ACTIVATION-DIFFUSION SELECTIVITY IN MILLISECOND ANNEALING

Result

Let activation and diffusion of an implanted dopant follow Arrhenius laws with positive energies Ea and Ed. Annealing pulses of different effective duration teff are compared, and the peak temperature of each is set so that all give the same activation exposure. If the pulses have the same shape, in the sense defined below, the integrated diffusivity I scales as

I ∝ teff^(1 − Ed/Ea).

Shortening the pulse therefore lowers I if and only if Ea > Ed. For Ea = Ed the duration has no effect on I, and for Ea < Ed the shorter pulse gives more diffusion.

Definitions and premises

The activation rate is ka(T) = νa exp(−Ea/kT) and the diffusivity is D(T) = D₀ exp(−Ed/kT), where k is the Boltzmann constant and T the absolute temperature. The prefactors νa and D₀ do not depend on temperature, and D does not depend on concentration. Over a pulse T(t),

A = ∫ ka(T(t)) dt is the activation exposure, a pure number,
I = ∫ D(T(t)) dt is the integrated diffusivity, an area.

Activation is taken as first order and starts from a fully inactive dopant. The inactive fraction n then obeys dn/dt = −ka n with n = 1 at the start, so that n = exp(−A) at the end. Equal exposure means equal activation.

Along an unbounded line, diffusion adds 2I to the variance of a dopant profile. The added spread is σ = √(2I).

With Tp the peak temperature, the effective duration is defined by A = ka(Tp) teff. The corresponding time for diffusion is written s·teff, so that I = D(Tp) s teff. The number s is the shape factor. Pulses have the same shape when

1/kT(t) = 1/kTp + g(t/τ)

holds for all of them with one function g ≥ 0 that is zero at the peak, while Tp and the time scale τ may differ. A flat pulse stays at Tp for the time teff and contributes nothing outside it; it has s = 1.

Proof

For pulses of the same shape the factor exp(−E/kTp) comes out of either integral, with E = Ea or E = Ed. Substituting u = t/τ leaves

teff = τ ∫ exp(−Ea g(u)) du,
s = ∫ exp(−Ed g(u)) du / ∫ exp(−Ea g(u)) du.

The shape factor contains neither τ nor Tp, so it is common to all pulses compared.

The definition of teff gives exp(−Ea/kTp) = A/(νa teff). Raising both sides to the power Ed/Ea gives

exp(−Ed/kTp) = [A/(νa teff)]^(Ed/Ea).

Inserting this in I = D₀ exp(−Ed/kTp) s teff yields

I = s D₀ (A/νa)^(Ed/Ea) teff^(1 − Ed/Ea).

At fixed A and s the stated scaling follows. The exponent 1 − Ed/Ea is positive exactly when Ea > Ed, which proves the condition on the energies.

The peak temperature that keeps the exposure fixed follows from the same definition. For two pulses 1 and 2,

1/Tp2 = 1/Tp1 − (k/Ea) ln(teff1/teff2).

A solution with finite positive Tp2 requires the right-hand side to be positive.

Three rules for predicting a response follow from the formula for I, at fixed s and fixed material parameters:

(a) At fixed exposure, I varies as teff^(1 − Ed/Ea).
(b) At fixed duration, I varies as A^(Ed/Ea).
(c) At fixed peak temperature, A and I both vary as teff.

The question

A model of boron in silicon has the assumed energies Ea = 4.7 eV and Ed = 3.5 eV. A flat reference pulse of 1 s at 1300 K leaves an inactive fraction n = 0.1; this condition fixes νa. The diffusivity at 1300 K is assumed to be 5 × 10⁻¹⁴ cm²/s, which fixes D₀. The reference pulse is replaced by a flat pulse of 1 ms with the same exposure. How does the diffusion in the short pulse respond when one condition or parameter is changed?

The starting point

The exponent is 1 − Ed/Ea = 0.255. The peak temperature must rise from 1300 K to 1556 K. The ratio of the integrated diffusivities is

I(short)/I(reference) = (teff,short/teff,reference)^(1 − Ed/Ea) = 0.171.

The added spread falls from 3.16 nm to 1.31 nm. In the changes below, "the short pulse" means this pulse of 1 ms at 1556 K, and each change starts from it.

Change 1: the pulse is lengthened to 10 ms and its peak is readjusted

Reasoning. More time is available, so the same exposure is reached at a lower peak temperature. The lower temperature reduces D, while the longer time increases the integral. Because Ed is smaller than Ea, D falls by a smaller factor than ka does. The fall of ka exactly offsets the added time, so the fall of D cannot do so. Diffusion must increase, but by less than the factor by which the time grows.

Calculation. The new peak temperature is 1460 K. By rule (a), I is multiplied by

(10/1)^(1 − Ed/Ea) = 1.80.

The added spread is multiplied by the square root of this, 1.34, and becomes 1.76 nm. The inactive fraction remains 0.1.

Change 2: the peak is not readjusted

The pulse still lasts 1 ms, but its peak stays at the reference temperature of 1300 K.

Reasoning. At one common temperature the rates of the reference pulse and of this pulse are equal. Both integrals shrink in proportion to the time, whatever Ea and Ed are. Diffusion falls below that of the short pulse with readjusted peak, and the activation is lost along with it. The duration by itself gives no selectivity; the selectivity comes from the rise in temperature.

Calculation. By rule (c), A and I are both 0.00100 times their reference values. The exposure of the reference pulse is −ln 0.1 = 2.30, so the inactive fraction after the unadjusted pulse is

n = exp(−0.00100 × 2.30) = 0.9977.

Compared with the short pulse at the readjusted peak, the exposure is multiplied by 0.00100 at the same duration. Rule (b) then gives the factor for I as

0.00100^(Ed/Ea) = 0.00583.

The same factor results from dividing the time ratio 0.00100 by the starting ratio 0.171.

Change 3: the peak is 10 K too high

The duration remains 1 ms.

Reasoning. Both rates rise with temperature, so both activation and diffusion increase. The relative slope of an Arrhenius rate is E/(kT²). It is larger for activation, since Ea > Ed. The exposure therefore grows by a larger factor than the integrated diffusivity.

Calculation. With Tp the peak of the short pulse and Tp′ the raised peak, the exposure is multiplied by

exp[(Ea/k)(1/Tp − 1/Tp′)] = 1.25.

Rule (b) gives the factor for the integrated diffusivity:

1.25^(Ed/Ea) = 1.18.

The inactive fraction is n = exp(−A). When A is multiplied by 1.25, n is raised to that power and falls from 0.1 to 0.0561. The added spread grows from 1.31 nm to 1.42 nm.

Change 4: the inactive fraction must fall to 0.01

The duration remains 1 ms, and the peak temperature is raised to meet the new requirement.

Reasoning. Lower n requires more exposure, hence a hotter pulse and more diffusion. The extra exposure is gained through temperature, to which activation responds more strongly than diffusion. I must therefore rise by a smaller factor than A. If the extra exposure were gained through time at a fixed peak, the two factors would be equal.

Calculation. Since A = −ln n, the exposure is multiplied by

ln(0.01)/ln(0.1) = 2.

At fixed duration the new peak temperature Tp′ obeys

1/Tp′ = 1/Tp − (k/Ea) ln(A′/A),

where A′/A is the factor just found. This gives Tp′ = 1588 K. By rule (b), I is multiplied by 2^(Ed/Ea) = 1.68. Lengthening the pulse at its old peak would instead multiply I by 2, by rule (c).

If the reference pulse of 1 s is also made hotter to reach n = 0.01, its integrated diffusivity is multiplied by the same 1.68. The ratio of the short pulse to the reference pulse stays at 0.171: the selectivity ratio does not depend on the exposure demanded.

Change 5: the activation energy is larger

Ea is raised to an assumed 5.2 eV. The prefactor νa is reset so that the reference pulse still leaves n = 0.1, and the peak of the pulse of 1 ms is readjusted.

Reasoning. The shorter time has to be compensated by the same increase of ka as before. With a steeper activation rate, a smaller rise in temperature provides it. The diffusion law has not changed, so D is lower at the lower peak, and the pulse has the same duration. Diffusion decreases.

Calculation. The required peak falls from 1556 K to 1527 K. The exponent rises from 0.255 to 0.327, and the ratio of the short pulse to the reference pulse becomes 0.105. Since I of the reference pulse is unchanged, the factor for I of the short pulse is

0.105/0.171 = 0.610.

In symbols, with Ea′ the new energy, this factor is exp[−Ed (1/Ea − 1/Ea′) ln(teff,reference/teff,short)]. It is smaller than one for every Ea′ > Ea when the second pulse is the shorter one.

Change 6: the diffusion energy exceeds the activation energy

Ed is raised to an assumed 5.5 eV. The prefactor D₀ is reset so that the diffusivity at 1300 K, and with it the reference spread of 3.16 nm, is unchanged.

Reasoning. The activation law is untouched, so the short pulse has the same peak temperature as before. The rise from 1300 K to this peak increases ka by just the factor needed to offset the shorter time. With Ed > Ea, it increases D by more than that factor. The shorter pulse now diffuses the dopant further than the reference pulse does: the sign of the benefit is reversed.

Calculation. The exponent is 1 − Ed/Ea = −0.170. The ratio of the short pulse to the reference pulse is

0.00100^(1 − Ed/Ea) = 3.24.

It was 0.171 before the change. The added spread of the short pulse is 5.69 nm, larger than the 3.16 nm of the reference pulse. The crossover lies at Ed = Ea = 4.7 eV, where the exponent is zero and both pulses give the same spread.

The pulse duration teff is varied in the plot from 1 ms to the 1 s of the reference pulse, for flat pulses of equal exposure with Ea fixed at 4.7 eV. As the pulse is shortened, the ratio of its integrated diffusivity to that of the reference pulse falls to 0.171 for Ed = 3.5 eV, stays at one for Ed = Ea, and rises to 3.24 for Ed = 5.5 eV.

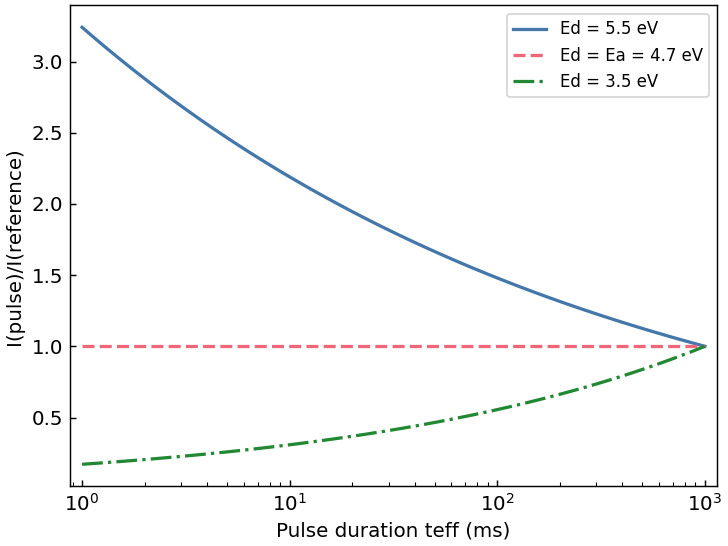

Change 7: the flat pulse becomes a peaked pulse

The short pulse is given the profile

1/kT(t) = 1/kTp + b (t/τ)², with b > 0,

for all times before and after the peak. Its peak temperature and its teff are kept, while the reference pulse remains flat.

Reasoning. With Tp and teff unchanged, the exposure is unchanged by definition. Part of it is now collected on the flanks, below the peak temperature. There both rates are reduced, but diffusion less than activation, because exp(−Ed g) > exp(−Ea g) wherever g > 0 and Ed < Ea. The flanks thus contribute relatively more to diffusion than to activation. I must increase at equal activation.

Calculation. For E = Ea or E = Ed the Gaussian integral is

∫ exp[−E b (t/τ)²] dt = τ √(π/(E b)),

taken over all times. The effective duration for activation is τ√(π/(Ea b)), and the corresponding time for diffusion is τ√(π/(Ed b)). Their ratio is the shape factor

s = √(Ea/Ed) = 1.16.

It replaces the value 1 of the flat pulse, so I is multiplied by 1.16. The ratio of the short pulse to the flat reference pulse rises from 0.171 to 0.199, and the added spread of the short pulse from 1.31 nm to 1.41 nm.

If the reference pulse takes the same peaked shape, with its own peak temperature and teff kept, its integrated diffusivity is also multiplied by s. The factor cancels and the ratio returns to 0.171. A change of shape common to both pulses can alter the amount of diffusion, but not its scaling with duration.